# Appendix: Natural length of a symmetric double-gate body

Two natural lengths follow from the same parabolic potential, according to the line on which Poisson's equation is imposed:

$$\lambda_s^2=\frac{\varepsilon_s t_s t_{ox}}{2\varepsilon_{ox}}\quad\text{(surface, Yan)},\qquad
\lambda_c^2=\frac{\varepsilon_s t_s t_{ox}}{2\varepsilon_{ox}}+\frac{t_s^2}{8}\quad\text{(centre, Suzuki)}.$$

## Premises and conventions

The $x$ axis runs from source ($x=0$) to drain ($x=L$). The $y$ axis runs across the semiconductor body, from one gate to the other, with $y=0$ at the body centre and the two interfaces at $y=\pm t_s/2$. The body has thickness $t_s$ and permittivity $\varepsilon_s$; each gate insulator has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The premises are:

1. The potential does not vary along the third direction, which in a fin is its height.
2. The body is depleted. Its charge density is $-qN_A$, with uniform acceptor concentration $N_A$ and $q>0$; mobile charge is set to zero.
3. The two gates and insulators are identical, and both gates are at the voltage $V_G$. The potential is taken even in $y$.
4. The insulators and interfaces carry no charge, and the field in each insulator is taken to point straight across it.
5. The potential in the body is a parabola in $y$ at every $x$.

The electrostatic potential is $\psi(x,y)$. The flat-band voltage $V_{FB}$ is the gate voltage at which the insulator field vanishes when the interface potential is zero. With $U=V_G-V_{FB}$, independent of $x$, the voltage across an insulator is therefore $U-\psi(x,t_s/2)$.

Poisson's equation in the body reads

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=\frac{qN_A}{\varepsilon_s}. \tag{1}$$

Continuity of the normal electric displacement at the upper interface gives

$$\varepsilon_s\left.\frac{\partial\psi}{\partial y}\right|_{y=t_s/2}=\frac{\varepsilon_{ox}}{t_{ox}}\left[U-\psi(x,t_s/2)\right]. \tag{2}$$

The condition at the lower interface follows from (2) by symmetry.

## The parabola after the boundary condition

An even parabola has the form

$$\psi(x,y)=a(x)+b(x)\,y^2 .$$

Its slope at the upper interface is $b\,t_s$, so (2) becomes

$$\varepsilon_s t_s\,b=\frac{\varepsilon_{ox}}{t_{ox}}\left(U-a-\frac{t_s^2}{4}b\right).$$

Solving for $a$,

$$a=U-b\left(\frac{\varepsilon_s t_s t_{ox}}{\varepsilon_{ox}}+\frac{t_s^2}{4}\right).$$

Inserting this into the parabola and taking out a factor 2 leaves one unknown function, $b(x)$:

$$\psi(x,y)=U-2b(x)\,\Lambda^2(y),\qquad
\Lambda^2(y)=\frac{\varepsilon_s t_s t_{ox}}{2\varepsilon_{ox}}+\frac{t_s^2}{8}-\frac{y^2}{2}. \tag{3}$$

Since $|y|\le t_s/2$, the last two terms of $\Lambda^2$ have a sum of at least zero, and $\Lambda^2$ is positive throughout the body.

## Poisson's equation on one line

A single function $b(x)$ is fixed by a single ordinary differential equation. It is obtained by imposing (1) on a chosen line $y=y_0$, with $0\le y_0\le t_s/2$. Write $\psi_0(x)=\psi(x,y_0)$ and $\lambda=\Lambda(y_0)$. From (3),

$$\frac{\partial^2\psi}{\partial y^2}=2b=\frac{U-\psi_0}{\lambda^2},$$

and (1) on the line becomes

$$\frac{d^2\psi_0}{dx^2}+\frac{U-\psi_0}{\lambda^2}=\frac{qN_A}{\varepsilon_s}. \tag{4}$$

The solution of (4) that does not depend on $x$ is $U-qN_A\lambda^2/\varepsilon_s$. The deviation from it,

$$\varphi_0(x)=\psi_0(x)-U+\frac{qN_A\lambda^2}{\varepsilon_s},$$

obeys

$$\frac{d^2\varphi_0}{dx^2}=\frac{\varphi_0}{\lambda^2}. \tag{5}$$

Its solutions are combinations of $e^{x/\lambda}$ and $e^{-x/\lambda}$, so $\lambda$ is the natural length. The two choices of line give:

- **Surface, $y_0=t_s/2$.** The terms $t_s^2/8$ and $-y_0^2/2$ cancel, and $\lambda^2=\lambda_s^2=\varepsilon_s t_s t_{ox}/(2\varepsilon_{ox})$.
- **Centre, $y_0=0$.** The term $t_s^2/8$ remains, and $\lambda^2=\lambda_c^2=\lambda_s^2+t_s^2/8$.

Their ratio is

$$\frac{\lambda_c^2}{\lambda_s^2}=1+\frac{\varepsilon_{ox}t_s}{4\varepsilon_s t_{ox}}. \tag{6}$$

## What the two lengths distinguish

The labels "surface" and "centre" name the line on which (1) is imposed. They do not mean that one potential decays at two rates. The solution independent of $x$ has $b=qN_A/(2\varepsilon_s)$, so by (3) the deviation from it at any height is

$$\varphi(x,y)=-2\left[b(x)-\frac{qN_A}{2\varepsilon_s}\right]\Lambda^2(y)=\frac{\Lambda^2(y)}{\Lambda^2(y_0)}\,\varphi_0(x). \tag{7}$$

Once $y_0$ is chosen, the deviation has the same $x$ dependence at every height. Away from the chosen line, (1) is left with the residual

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}-\frac{qN_A}{\varepsilon_s}=\frac{d^2b}{dx^2}\left(y^2-y_0^2\right),$$

which follows by subtracting (1) on the line $y_0$ from the same expression at height $y$. The two natural lengths differ because the choice of $y_0$ places the zero of this residual differently.

## Comparison with the mode of the full equation

Premise 5 is now dropped and the others are kept. The deviation $\varphi$ from the solution independent of $x$ then obeys Laplace's equation, and (2) becomes $\varepsilon_s\,\partial\varphi/\partial y=-(\varepsilon_{ox}/t_{ox})\varphi$ at $y=t_s/2$. The even function $e^{-kx}\cos(ky)$ satisfies Laplace's equation, and the boundary condition requires

$$k\tan\frac{kt_s}{2}=\frac{\varepsilon_{ox}}{\varepsilon_s t_{ox}}.$$

With $u=kt_s/2$ this is

$$u\tan u=\frac{t_s^2}{4\lambda_s^2}. \tag{8}$$

On $0<u<\pi/2$ the left side rises continuously from zero without bound, so there is one root in this interval. It is the smallest positive root and belongs to the slowest decay among these modes, with decay length $\lambda_1=1/k=t_s/(2u)$. In terms of this root,

$$\lambda_s^2=\frac{t_s^2}{4}\,\frac{\cot u}{u},\qquad
\lambda_1^2=\frac{t_s^2}{4}\,\frac{1}{u^2},\qquad
\lambda_c^2=\frac{t_s^2}{4}\left(\frac{\cot u}{u}+\frac12\right).$$

Because $\tan u>u$, one has $u\cot u<1$, hence $\lambda_s<\lambda_1$. Because $\sin u<u$ and $\cos u>1-u^2/2$, one has $u\cot u>\cos u>1-u^2/2$; division by $u^2$ gives $\lambda_1<\lambda_c$. Therefore

$$\lambda_s<\lambda_1<\lambda_c . \tag{9}$$

Under premises 1 to 4, the surface and centre formulas bracket the decay length of the slowest even mode.

## Potential between source and drain

Let $\varphi_0(0)=\varphi_S$ and $\varphi_0(L)=\varphi_D$. The solution of (5) with these end values is

$$\varphi_0(x)=\frac{\varphi_S\sinh\left[(L-x)/\lambda\right]+\varphi_D\sinh(x/\lambda)}{\sinh(L/\lambda)}.$$

For equal end values, $\varphi_S=\varphi_D$, the identity $\sinh(L/\lambda)=2\sinh(L/2\lambda)\cosh(L/2\lambda)$ gives the fraction of the end value that remains at mid-channel:

$$\frac{\varphi_0(L/2)}{\varphi_0(0)}=\frac{1}{\cosh(L/2\lambda)}. \tag{10}$$

By (7), this fraction is the same at every height in the body.

## Numerical illustration: a silicon fin

Consider a silicon fin of thickness $t_s=$ 7 nm between two side gates, with an equivalent oxide thickness (EOT) of 1 nm and a channel length $L=$ 20 nm. The fin is assigned the compiled static dielectric constant of bulk silicon, 11.7 at 300 K (Ioffe Institute). The EOT is the thickness of a reference oxide that has the same capacitance per area as the gate insulator; the relative permittivity of this reference oxide is assumed to be 3.9. The insulator enters (2) through $\varepsilon_{ox}/t_{ox}$ alone, so the reference permittivity and the EOT can be used for $\varepsilon_{ox}$ and $t_{ox}$.

The surface formula gives

$$\lambda_s^2=\frac{\varepsilon_s t_s t_{ox}}{2\varepsilon_{ox}}$$

= 10.5 nm², or $\lambda_s=$ 3.24 nm. The additional term $t_s^2/8$ is 6.12 nm². The centre formula therefore gives $\lambda_c^2=$ 16.6 nm², or $\lambda_c=$ 4.08 nm.

The root of (8) is $u=$ 0.909, which gives $\lambda_1=$ 3.85 nm. It lies between the two values, as (9) requires, and for this model fin it is closer to $\lambda_c$.

The plot below shows the three lengths against the fin thickness $t_s$, with the EOT held at 1 nm and the relative permittivities at 11.7 for the fin and 3.9 for the reference oxide. The curve of $\lambda_1$ stays between those of the two formulas, which move apart as the fin becomes thicker.

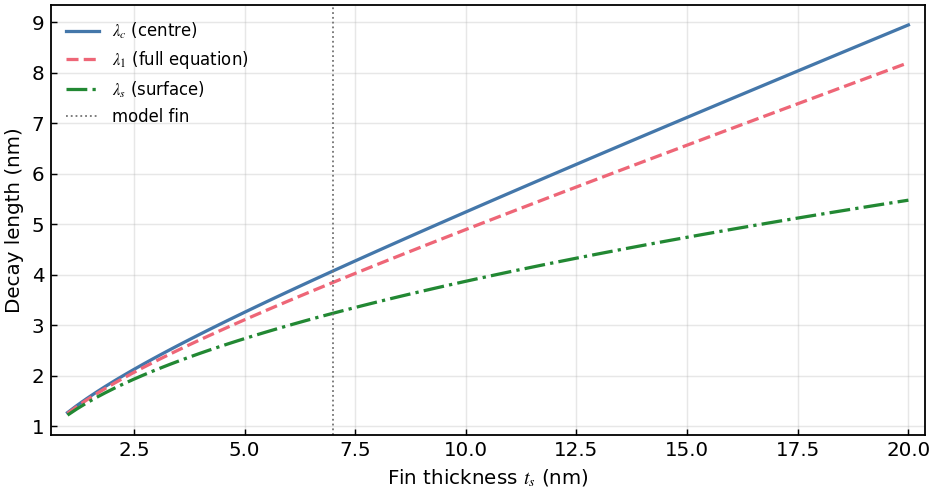

For equal end values, (10) leaves a fraction 0.0912 of the end deviation at mid-channel with $\lambda_s$, and 0.171 with $\lambda_c$. In this model fin, moving the line on which Poisson's equation is imposed from the surface to the centre raises the natural length by a factor 1.26 and the remaining mid-channel deviation by a factor 1.87.